\section*{Response of the heat-bath generator in a hydrogen chain}

\subsection*{The optimal generator}

A unit walker on determinant $j$ selects a determinant $i\neq j$ with probability $p_{\rm gen}(i|j)$ and deposits there the weight $-\Delta\tau H_{ij}/p_{\rm gen}(i|j)$, where $H$ is real and $\Delta\tau$ is the imaginary-time step. The mean deposit is $-\Delta\tau H_{ij}$ provided $p_{\rm gen}>0$ wherever $H_{ij}\neq0$. An attempt may return nothing, so $\sum_i p_{\rm gen}\le1$. With $i$ running over the connected determinants, define the largest spawn weight $w$, the second moment $Q$ (both with $\Delta\tau$ removed) and the sum $S$:
\begin{equation}
w=\max_i\frac{|H_{ij}|}{p_{\rm gen}(i|j)},\qquad
Q=\sum_i\frac{H_{ij}^2}{p_{\rm gen}(i|j)},\qquad
S=\sum_i|H_{ij}|.
\end{equation}
Summing $|H_{ij}|\le w\,p_{\rm gen}$ gives $S\le w$, and the Cauchy--Schwarz inequality gives $S^2\le Q\sum_i p_{\rm gen}\le Q$. Both bounds are reached by the same choice:
\begin{equation}
p_{\rm gen}(i|j)=\frac{|H_{ij}|}{S},\qquad w=S,\qquad Q=S^2.
\label{eq:opt}
\end{equation}

For a double excitation $pq\to rs$ among orthonormal spin orbitals, the Slater--Condon rules give $|H_{ij}|=|\langle pq\|rs\rangle|$, with $\langle pq\|rs\rangle=(pr|qs)-(ps|qr)$ in Mulliken notation. This magnitude depends on the four spin orbitals alone, so for $M$ spin orbitals it can be tabulated beforehand in $O(M^4)$ storage. The precomputed heat-bath generator attempts a double with probability $p_{\rm d}$, picks a pair of the $N$ electrons uniformly, and draws $r,s$ from that pair's table:
\begin{equation}
p_{\rm gen}=p_{\rm d}\,\frac{2}{N(N-1)}\,\frac{|\langle pq\|rs\rangle|}{W_{pq}},\qquad
W_{pq}=\sum_{r<s}|\langle pq\|rs\rangle|,
\label{eq:hb}
\end{equation}
where $r,s\notin\{p,q\}$. An empty table or an occupied target returns nothing. The spawn weight $N(N-1)W_{pq}/(2p_{\rm d})$ is independent of the target.

\subsection*{The model chain}

Take a periodic chain of $L\ge6$ hydrogen atoms, $L$ even, with $N=L$ electrons and one real orthonormal localised orbital $\phi_a$ per atom. We assume a nearest-neighbour hopping integral $-t$ and, for the bond densities $\rho_a=\phi_a\phi_{a+1}$, the integrals $(\rho_a|\rho_a)=K$ and $(\rho_a|\rho_{a\pm1})=K'$. All other integrals that contribute off the diagonal of $H$ are set to zero. The assumed values are $t=2$ eV, $K=0.2$ eV and $K'=0.05$ eV. For the dependence on the spacing $R$ we assume $t\propto e^{-R/\lambda}$ and $K,K'\propto e^{-2R/\lambda}$, with a decay length $\lambda$. The results below belong to this model.

Let $j$ have one electron per atom, with alternating spins. It has $2L$ singles of magnitude $t$, each of which we draw with probability $(1-p_{\rm d})/(2L)$. Each of the $L$ neighbouring electron pairs can exchange sites (magnitude $K$) or move together one site left or right ($K'$ each), so its table sums to $W=K+K'+K'$. Second neighbours couple through $K'$ if both move to the site between them, which their equal spins forbid; more distant pairs have no integral. With
\begin{equation}
A=2Lt,\qquad D=LW,\qquad B=\tfrac12L(L-1)W,
\end{equation}
we have $S=A+D$, and Eq.~\eqref{eq:hb} gives
\begin{equation}
w_{\rm s}=\frac{A}{1-p_{\rm d}},\quad
w_{\rm d}=\frac{B}{p_{\rm d}},\quad
w=\max(w_{\rm s},w_{\rm d}),\quad
Q=\frac{A^2}{1-p_{\rm d}}+\frac{BD}{p_{\rm d}}.
\label{eq:chain}
\end{equation}
For $L=50$ and $p_{\rm d}=1/2$, the optimum is $S=215$ eV, whereas singles have weight $w_{\rm s}=400$ eV and doubles $w_{\rm d}=735$ eV. The second moment is $Q=1.97\,S^2$, of which the doubles supply the fraction $f=0.121$.

\subsection*{Question}

Starting each time from this state, how do $w$ and $Q$ respond if (a) $L$ is doubled, (b) $R$ grows by $\lambda\ln2$, (c) $K'$ is doubled, (d) $p_{\rm d}$ is chosen to minimise $w$?

\subsection*{Reasoning}

(a) $A$, $D$ and $S$ double, but $B$ counts all electron pairs and grows by $g=2(2L-1)/(L-1)>4$. The doubles still set $w$, which rises by the factor $g$. The second moment rises by $4(1-f)+2gf$.

(b) Stretching halves $w_{\rm s}$ and quarters $w_{\rm d}$. Since initially $w_{\rm s}<w_{\rm d}<2w_{\rm s}$, the singles take over, and $w$ is multiplied by a factor between $1/4$ and $1/2$. The factor for $Q$ is $(1-f)/4+f/16$, below $1/4$.

(c) Because initially $K/K'=4$, the table sum grows by $4/3$. Every double, including the exchange whose matrix element is unchanged, gains this factor in weight, and so does $w$. The second moment rises by the smaller factor $1+7f/9$.

(d) As $p_{\rm d}$ increases, $w_{\rm s}$ rises and $w_{\rm d}$ falls. The minimum of $w$ lies at their crossing, $p_{\rm d}=B/(A+B)=0.648$, where $w=A+B$, the mean of the two initial weights. However, $Q$ is convex in $p_{\rm d}$, with its minimum at $\sqrt{BD}/(A+\sqrt{BD})=0.271$. Raising $p_{\rm d}$ from $1/2$ therefore lowers $w$ but raises $Q$, to $(A+B)S$.

\subsection*{Calculation}

Evaluating Eq.~\eqref{eq:chain} with the changed parameters gives the following ratios to the initial values, marked by the subscript 0.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $S/S_0$ & $w/w_0$ & $Q/Q_0$\\
\hline
(a) length doubled & 2 & 4.04 & 4.49\\
(b) chain stretched & 0.483 & 0.272 & 0.227\\
(c) $K'$ doubled & 1.02 & 1.33 & 1.09\\
(d) $p_{\rm d}$ retuned & 1 & 0.772 & 1.34\\
\hline
\end{tabular}
\end{center}

The largest step that keeps every deposit from $j$ at or below unit magnitude is $\Delta\tau=1/w$, so it changes by the reciprocal of $w/w_0$.

The two criteria disagree in (d) because $B/D=(L-1)/2$ exceeds one: uniform pair selection finds a non-empty table in just the fraction $D/B$ of double attempts. Choosing the occupied pair with probability proportional to $W_{pq}$ replaces $B$ by $D$. Both minima then lie at $p_{\rm d}=D/S$, and for this determinant the generator attains Eq.~\eqref{eq:opt}.

How close to the optimum can tuning $p_{\rm d}$ bring each generator? The figure shows $w/S$ and $Q/S^2$ against $p_{\rm d}$ for uniform and weighted pair selection, with $L=50$ and the initial values of $t$, $K$ and $K'$. With uniform selection the minima of $w$ and $Q$ lie apart, at $p_{\rm d}=0.648$ and $0.271$ respectively, and both ratios stay above one, whereas with weighted selection both reach one at $p_{\rm d}=D/S=0.0698$.

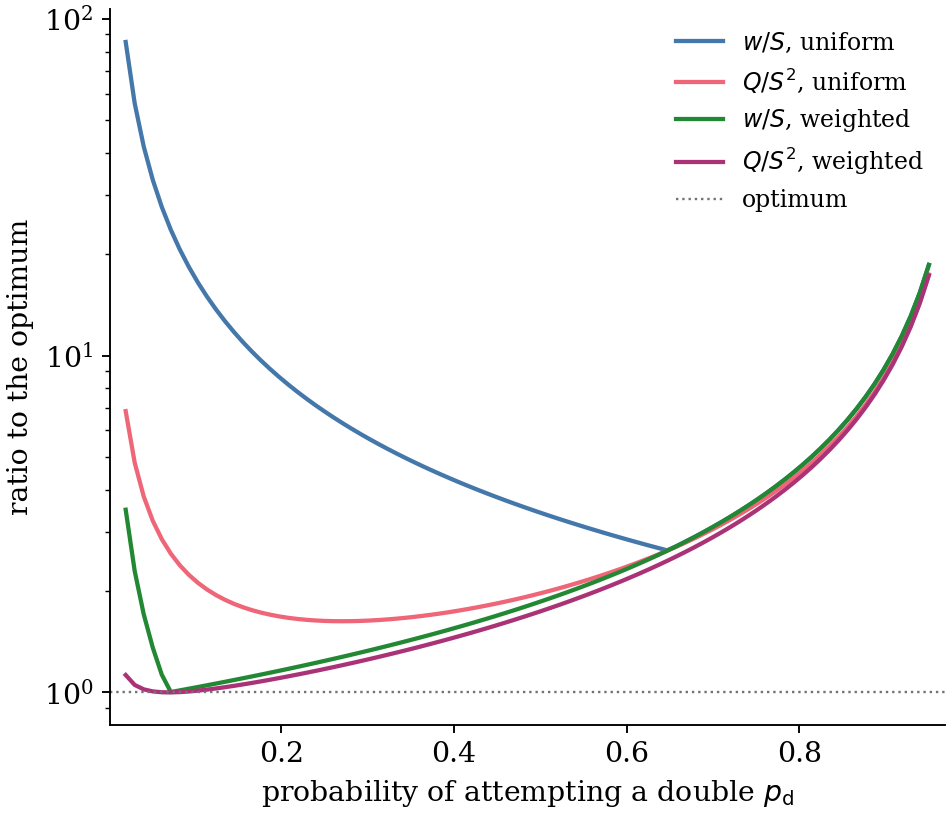

